\section*{Problem}

A non-Hermitian SSH chain has $N\ge 2$ cells with sites $A,B$, intracell couplings $t_\pm=t_1\pm\gamma/2$ and intercell coupling $t_2$. The parameters $t_1,t_2,\gamma$ are real, $t_2>0$, $\gamma>0$ and $|t_1|\ne\gamma/2$. For $n=1,\dots,N$ the right eigenvectors obey
\begin{equation}
t_+\psi_{n,B}+t_2\psi_{n-1,B}=E\psi_{n,A},\qquad
t_-\psi_{n,A}+t_2\psi_{n+1,A}=E\psi_{n,B},
\label{eq:site}
\end{equation}
with open ends $\psi_{0,B}=0$ and $\psi_{N+1,A}=0$. Find the generalised Brillouin zone (GBZ), that is, the values of $\beta$ belonging to the open-chain continuum as $N\to\infty$. For $|t_1|>\gamma/2$, find where the zero modes end. Apply the result to a lossy single-photon walk.

\section*{Solution}

\subsection*{(a) Bulk equation (3 marks)}

Insert $\psi_{n,A}=\beta^n\phi_A$ and $\psi_{n,B}=\beta^n\phi_B$ into (\ref{eq:site}) and eliminate the amplitudes:
\begin{equation}
E^2=\left(t_++\frac{t_2}{\beta}\right)\left(t_-+t_2\beta\right).
\label{eq:bulk}
\end{equation}
Multiplication by $\beta$ gives
\begin{equation}
t_2t_+\beta^2+(t_+t_-+t_2^2-E^2)\beta+t_2t_-=0,
\qquad \beta_1\beta_2=\frac{t_-}{t_+}.
\label{eq:quad}
\end{equation}
Order the roots so that $|\beta_1|\le|\beta_2|$. With $2M=2$ roots, the middle pair $\beta_M,\beta_{M+1}$ is $\beta_1,\beta_2$.

\subsection*{(b) Open ends (4 marks)}

In the order (all $A$, all $B$) the Hamiltonian has two off-diagonal triangular blocks, with determinants $t_+^N$ and $t_-^N$. Both are nonzero, so $E\ne0$ at finite $N$. Define $\psi_{N+1,B}$ by extending the first equation of (\ref{eq:site}) to $n=N+1$. Eliminating $\psi_{n,A}$ then gives, for $n=1,\dots,N$,
\begin{equation}
t_2t_+\psi_{n+1,B}+(t_+t_-+t_2^2-E^2)\psi_{n,B}+t_2t_-\psi_{n-1,B}=0 .
\end{equation}
For $\beta_1\ne\beta_2$, the left end $\psi_{0,B}=0$ selects $\psi_{n,B}=C(\beta_1^n-\beta_2^n)$. The right end requires $t_+\psi_{N+1,B}+t_2\psi_{N,B}=0$, hence
\begin{equation}
\beta_1^N(t_+\beta_1+t_2)=\beta_2^N(t_+\beta_2+t_2).
\label{eq:quant}
\end{equation}

\subsection*{(c) Equal moduli (4 marks)}

Let open-chain energies $E_N$ tend to a finite limit $E$ as $N\to\infty$, and suppose that $|\beta_1|<|\beta_2|$ at $E$. The roots depend continuously on energy, so $(\beta_1/\beta_2)^N\to0$ along the sequence. Equation (\ref{eq:quant}) then forces $t_+\beta_2+t_2=0$ in the limit, and (\ref{eq:bulk}) gives $E=0$. Unequal moduli therefore allow no limiting energy other than this single point. The continuum obeys
\begin{equation}
|\beta_1|=|\beta_2|=r,\qquad
r=\sqrt{\left|\frac{t_1-\gamma/2}{t_1+\gamma/2}\right|},
\label{eq:gbz}
\end{equation}
where the value of $r$ follows from the product in (\ref{eq:quad}).

\subsection*{(d) Complete spectrum for $|t_1|>\gamma/2$ (5 marks)}

The sign change $\psi_{n,A}\to(-1)^n\psi_{n,A}$, $\psi_{n,B}\to(-1)^{n+1}\psi_{n,B}$ reverses $t_+$ and $t_-$ and keeps $t_2$. It leaves $E$ and $|\beta|$ unchanged, so take $t_+,t_->0$. Set $s=\sqrt{t_+t_-}=\sqrt{t_1^2-\gamma^2/4}$ and $\beta_{1,2}=re^{\pm i\theta}$, with $\theta$ complex in general. Since $t_+r=s$, equations (\ref{eq:bulk}) and (\ref{eq:quant}) become
\begin{equation}
E^2=s^2+t_2^2+2st_2\cos\theta,
\label{eq:energy}
\end{equation}
\begin{equation}
f(\theta)=s\sin[(N+1)\theta]+t_2\sin(N\theta)=0 .
\label{eq:theta}
\end{equation}
At $\theta=j\pi/N$ with $j=1,\dots,N-1$, $f=(-1)^js\sin(j\pi/N)$. These values alternate in sign, and $f>0$ just above $\theta=0$. Each interval $(j\pi/N,(j+1)\pi/N)$ with $j=0,\dots,N-2$ thus contains a root, which gives $N-1$ real roots. Near the upper end,
\begin{equation}
f(\pi-\epsilon)=(-1)^N\epsilon\,[s(N+1)-t_2N]+O(\epsilon^3).
\end{equation}

\textit{Case $s(N+1)>t_2N$.} A further sign change in the last interval gives an $N$th real root.

\textit{Case $s(N+1)<t_2N$.} Put $\theta=\pi+i\kappa$ with $\kappa>0$. Equation (\ref{eq:theta}) becomes
\begin{equation}
\frac{\sinh[(N+1)\kappa]}{\sinh(N\kappa)}
=\cosh\kappa+\sinh\kappa\coth(N\kappa)=\frac{t_2}{s}.
\label{eq:kappa}
\end{equation}
The left side tends to $(N+1)/N<t_2/s$ as $\kappa\to0$, and it exceeds $e^\kappa$. A root therefore exists with $0<\kappa<\ln(t_2/s)$.

In both cases there are $N$ distinct values of $E^2$. The characteristic polynomial has degree $N$ in $E^2$, so the list is complete. The real roots become dense in $[0,\pi]$ as $N\to\infty$, and $re^{\pm i\theta}$ fills the whole circle: the GBZ is $|\beta|=r$.

\subsection*{(e) End of the zero modes (5 marks)}

For real $\theta\in(0,\pi)$, equation (\ref{eq:energy}) reads
\begin{equation}
E^2=(s-t_2)^2+2st_2(1+\cos\theta)>(s-t_2)^2 .
\label{eq:gap}
\end{equation}
For the root of (\ref{eq:kappa}), replace $t_2$ by $s\sinh[(N+1)\kappa]/\sinh(N\kappa)$ in $E^2=s^2+t_2^2-2st_2\cosh\kappa$. The identity $\sinh^2x+\sinh^2y-2\sinh x\sinh y\cosh(x-y)=\sinh^2(x-y)$ gives
\begin{equation}
|E_0|=\frac{s\sinh\kappa}{\sinh(N\kappa)} .
\label{eq:zero}
\end{equation}
At fixed $\kappa$ the left side of (\ref{eq:kappa}) decreases with $N$, so the root $\kappa$ does not move towards zero as $N$ grows. It also stays below $\ln(t_2/s)$. Hence $E_0\to0$ as $N\to\infty$.

If $s<t_2$, the second case of part (d) applies for sufficiently large $N$, and the pair $\pm E_0$ tends to zero inside the gap (\ref{eq:gap}). If $s>t_2$, the first case applies for every $N$, and all energies obey $|E|>s-t_2$. The zero modes end at $s=t_2$:
\begin{equation}
|t_1|=\sqrt{t_2^2+\frac{\gamma^2}{4}} .
\label{eq:critical}
\end{equation}
On a periodic chain $\beta=e^{ik}$ with real $k$. Equation (\ref{eq:bulk}) then gives $E=0$ when $|t_+|=t_2$ or $|t_-|=t_2$, so the Bloch closings lie at $|t_1|=|t_2\pm\gamma/2|$. They differ from (\ref{eq:critical}), because
\begin{equation}
\left(t_2\pm\frac{\gamma}{2}\right)^2-\left(t_2^2+\frac{\gamma^2}{4}\right)=\pm t_2\gamma\ne0 .
\end{equation}

\subsection*{(f) Lossy single-photon walk (4 marks)}

Consider a model continuous-time walk in which the propagation length $z$ plays the role of time. The amplitude of the photon that has not been lost obeys $i\,d\psi/dz=W\psi$, and $\|\psi\|^2$ is its survival probability. In every cell apply $U=(1-i\sigma_x)/\sqrt2$, for which $U\sigma_yU^\dagger=\sigma_z$, and subtract $i\gamma/2$:
\begin{equation}
W=(U\text{ in each cell})\,H\,(U^\dagger\text{ in each cell})-\frac{i\gamma}{2}.
\end{equation}
Its blocks are
\begin{equation}
W_{n,n}=t_1\sigma_x+\begin{pmatrix}0&0\\0&-i\gamma\end{pmatrix},
\quad
W_{n+1,n}=\frac{t_2}{2}(\sigma_x+i\sigma_z),
\quad
W_{n,n+1}=W_{n+1,n}^\dagger .
\end{equation}
The non-Hermitian part is a loss on the second mode of each cell. Since $U$ acts within cells, $W$ has the same $\beta$ and the eigenvalues $E-i\gamma/2$.

Assumed model parameters are $t_2=$ 1.0 mm$^{-1}$, $\gamma=$ 0.8 mm$^{-1}$ and $N=$ 20. The Bloch closings lie at $t_1=$ 0.600 and 1.40 mm$^{-1}$, whereas (\ref{eq:critical}) gives 1.077 mm$^{-1}$. Two assumed values of $t_1$ lie on either side of this transition and between the Bloch closings.

\begin{itemize}
\item $t_1=$ 0.8 mm$^{-1}$: equation (\ref{eq:gbz}) gives $|\beta|=$ 0.577, and $s=$ 0.693 mm$^{-1}$ is below $t_2$. Equations (\ref{eq:kappa}) and (\ref{eq:zero}) give $\kappa=$ 0.367 and $|E_0|=$ 0.338 m$^{-1}$. The other energies exceed $t_2-s=$ 0.307 mm$^{-1}$ in modulus, so the zero-mode pair is present.
\item $t_1=$ 1.2 mm$^{-1}$: now $|\beta|=$ 0.707 and $s=$ 1.13 mm$^{-1}$ is above $t_2$. Equations (\ref{eq:energy}) and (\ref{eq:theta}) give the smallest $|E|$ as 0.180 mm$^{-1}$, above the bound $s-t_2=$ 0.131 mm$^{-1}$. The zero-mode pair is absent.
\end{itemize}

In both cases every $E$ is real, so a photon prepared in one eigenmode of $W$ survives with probability $e^{-\gamma z}$. For an assumed length of 2 mm this probability is 0.202.

The end of the zero modes at $s=t_2$, derived in part (e), is illustrated by the smallest $|E|$ of the open chain and the continuum edge $|s-t_2|$, plotted against $t_1$ at fixed $t_2=$ 1.0 mm$^{-1}$, $\gamma=$ 0.8 mm$^{-1}$ and $N=$ 20. The smallest $|E|$ stays close to zero through the lower Bloch closing and rises gradually around the value given by (\ref{eq:critical}), where the continuum edge touches zero. Beyond it the smallest $|E|$ lies above the edge and grows with it, with no closing at the upper Bloch value.

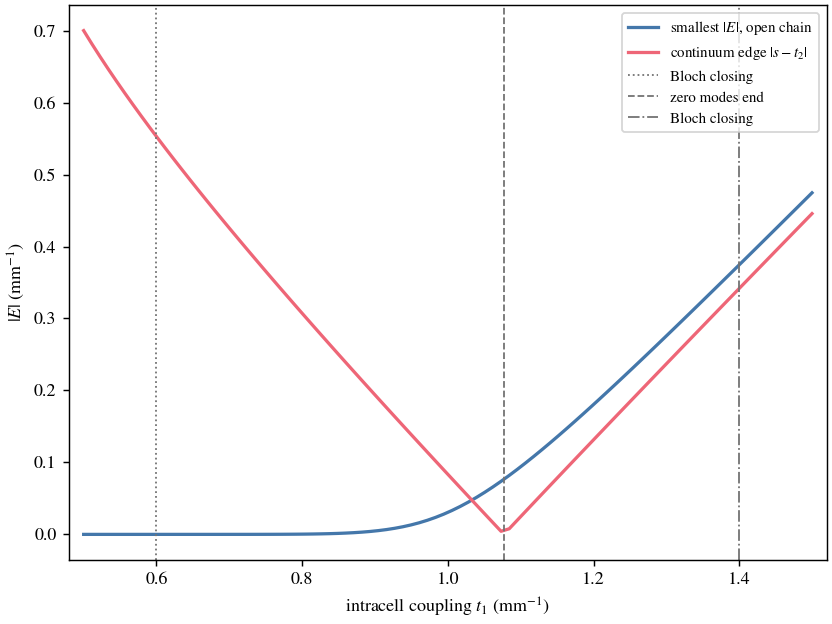

